\section*{Vacuum polarisation and the hyperfine splitting of s states}

The Fermi hyperfine splitting $E_F$ of an s electron with the Dirac magnetic moment is proportional to its density at the nucleus, $\psi^2(0)$. Vacuum polarisation changes both this density and the nuclear magnetic field. We take a Schr\"odinger electron of mass $m$ and a fixed point nucleus of charge number $Z$, to first order in the polarisation. We set $\hbar=c=1$ and $\gamma=mZ\alpha$, with $\alpha$ the fine-structure constant.

\subsection*{One orbital, one mode}

Uehling's result replaces the $1/r$ of a static electric or magnetic source by
\begin{equation}
\phi=\frac1r\left[1+\int_1^\infty w(t)\,e^{-2mtr}dt\right],\qquad
w=\frac{2\alpha}{3\pi}\left(1+\frac1{2t^2}\right)\frac{\sqrt{t^2-1}}{t^2}.
\end{equation}
The model keeps one orbital, $\psi\propto e^{-\gamma r}$, and one mode, $\phi=(1+ge^{-\kappa r})/r$ with $\kappa=2mt_0$. Two moments fix the mode:
\begin{equation}
\frac{g}{t_0}=\int_1^\infty\frac{w}{t}\,dt=\frac{3\alpha}{16},\qquad
\frac{g}{t_0^2}=\int_1^\infty\frac{w}{t^2}\,dt=\frac{4\alpha}{15\pi}.
\end{equation}
Hence $t_0=45\pi/64$, $g=0.414\,\alpha$, and the range $1/\kappa$ is 87.4 fm. Define $x=2\gamma r$ and $y=Z\alpha/(t_0+Z\alpha)$.

\paragraph{Electric part.}
The potential $\delta V=-gZ\alpha\,e^{-\kappa r}/r$ shifts the level by $-gZ\alpha\gamma y^2$ and turns $\psi$ into $\psi(1+f)$. With primes for $d/dx$, the first-order equation and its regular solution are
\begin{equation}
(x^2e^{-x}f')'=g\left(\tfrac12y^2x^2e^{-x}-xe^{-x/y}\right),\qquad
f'=gy^2\,\frac{(1+x/y)e^{x-x/y}-P}{x^2},
\end{equation}
where $P=1+x+x^2/2$. Normalisation requires $\int_0^\infty x^2e^{-x}f\,dx=0$. Integrating this by parts gives the relative change of $E_F$:
\begin{equation}
\Delta_{\rm el}=2f(0)=-2\int_0^\infty Pe^{-x}f'\,dx
=g\left(2y+3y^2-2y^2\ln y-2y^3\right).
\end{equation}

\paragraph{Magnetic part.}
A nuclear moment $\boldsymbol\mu$ has a vector potential proportional to $\nabla\times(\boldsymbol\mu\phi)$, so its angle-averaged field is proportional to $-\nabla^2\phi$. The contact term $\delta^3(\mathbf r)$ therefore becomes $(1+g)\delta^3(\mathbf r)-g\kappa^2e^{-\kappa r}/(4\pi r)$, and
\begin{equation}\label{eq:mag}
\Delta_{\rm mag}=g\kappa^2\int_0^\infty re^{-\kappa r}\left[1-\frac{\psi^2(r)}{\psi^2(0)}\right]dr=g(2y-y^2).
\end{equation}

The table lists these 1s results in units of $\alpha(Z\alpha)$. For the last column, the closed forms are integrated over all modes with $g\to w\,dt$ and $t_0\to t$.

The relative change of $E_F$ for the 1s orbital is plotted in the same units against $Z$, with the mode's $g$ and $t_0$ held fixed. The electric part rises above the common limit $3/8$ and the magnetic part falls below it, so their sum stays near $3/4$. The one-mode sum follows the result for all modes closely and exceeds it by 1.0\,\% at $Z=29$.

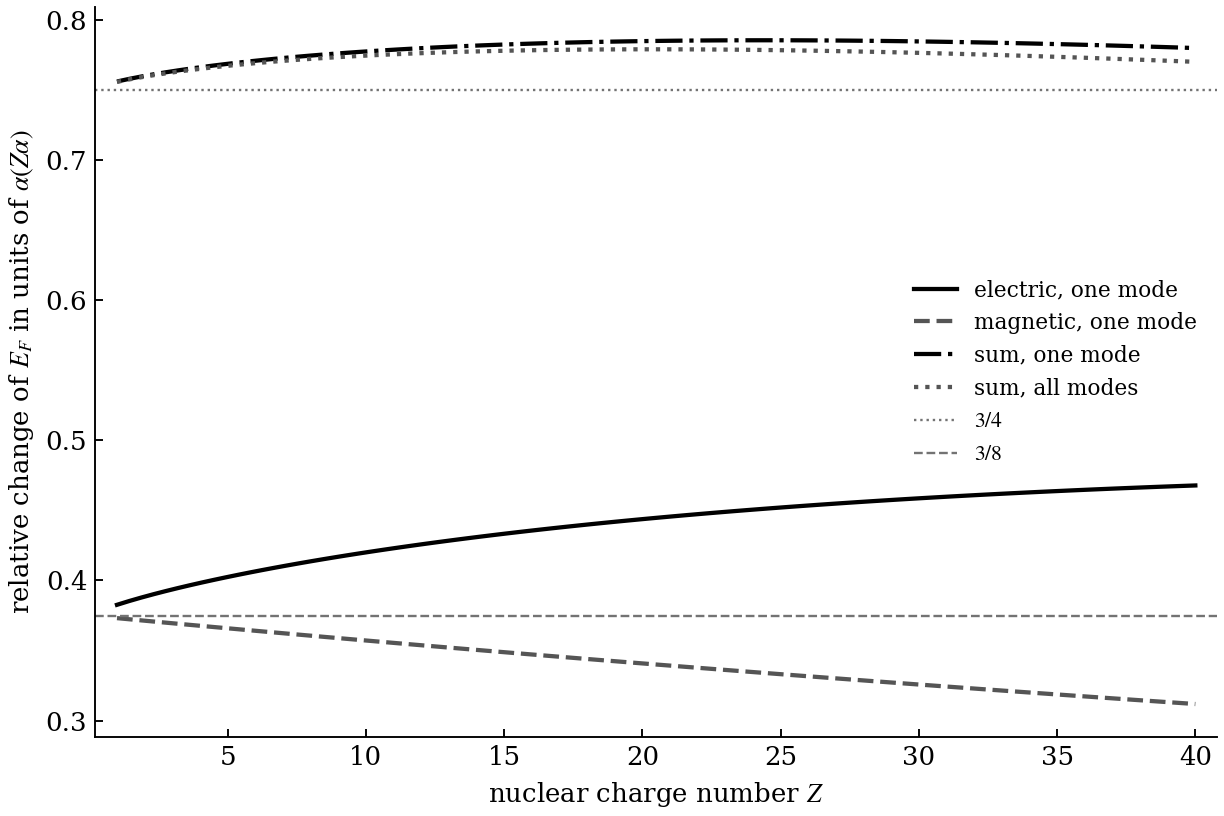

\begin{center}
\begin{tabular}{lcccc}
\hline
 & Electric & Magnetic & Sum & All modes\\
\hline
$Z\alpha\to0$ & $3/8$ & $3/8$ & $3/4$ & $3/4$\\
$Z=1$ & 0.3826 & 0.3731 & 0.7558 & 0.7555\\
$Z=29$ & 0.4574 & 0.3273 & 0.7846 & 0.7767\\
\hline
\end{tabular}
\end{center}

\subsection*{Any s state}

Now take any bound s state in a central field with the nuclear Coulomb singularity, to leading order in $Z\alpha$. Within the mode's range, Kato's cusp condition gives $\psi=\psi(0)(1-\gamma r)$, so Eq.~\eqref{eq:mag} yields $\Delta_{\rm mag}=4g\gamma/\kappa$. The electric change obeys $\nabla^2\delta\psi=2m\,\delta V\,\psi(0)$, with the decaying solution
\begin{equation}
\delta\psi=2g\gamma\,\psi(0)\,\frac{1-e^{-\kappa r}}{\kappa^2r}.
\end{equation}
Thus $\Delta_{\rm el}=2\,\delta\psi(0)/\psi(0)=4g\gamma/\kappa$ as well. Each part equals $2Z\alpha\,g/t_0$, and summing over modes gives
\begin{equation}
\Delta E_{\rm VP}=4Z\alpha\,E_F\int_1^\infty\frac wt\,dt
=\left(\frac38+\frac38\right)\alpha(Z\alpha)E_F=\frac34\,\alpha(Z\alpha)E_F .
\end{equation}
The principal quantum number has dropped out of the ratio to $E_F$. The one-mode model reproduces this coefficient exactly because it has the same first moment.

We add two quoted results, Schwinger's anomalous moment $\alpha/2\pi$ and the self-energy binding term $\alpha(Z\alpha)(\ln2-13/4)$:
\begin{equation}
\frac{\Delta E}{E_F}=\frac{\alpha}{2\pi}+\alpha(Z\alpha)\left(\ln2-\frac52\right).
\end{equation}
This truncated sum is negative for $Z>12.1$.

As an example, model a copper atom in a sputter plasma as one 4s electron in an assumed central field with $Z=29$. To order $\alpha(Z\alpha)$, the anomalous moment contributes $0.116$\,\%, the self-energy $-0.395$\,\% and vacuum polarisation $0.116$\,\%. The model's splitting changes by $-0.163$\,\% in total.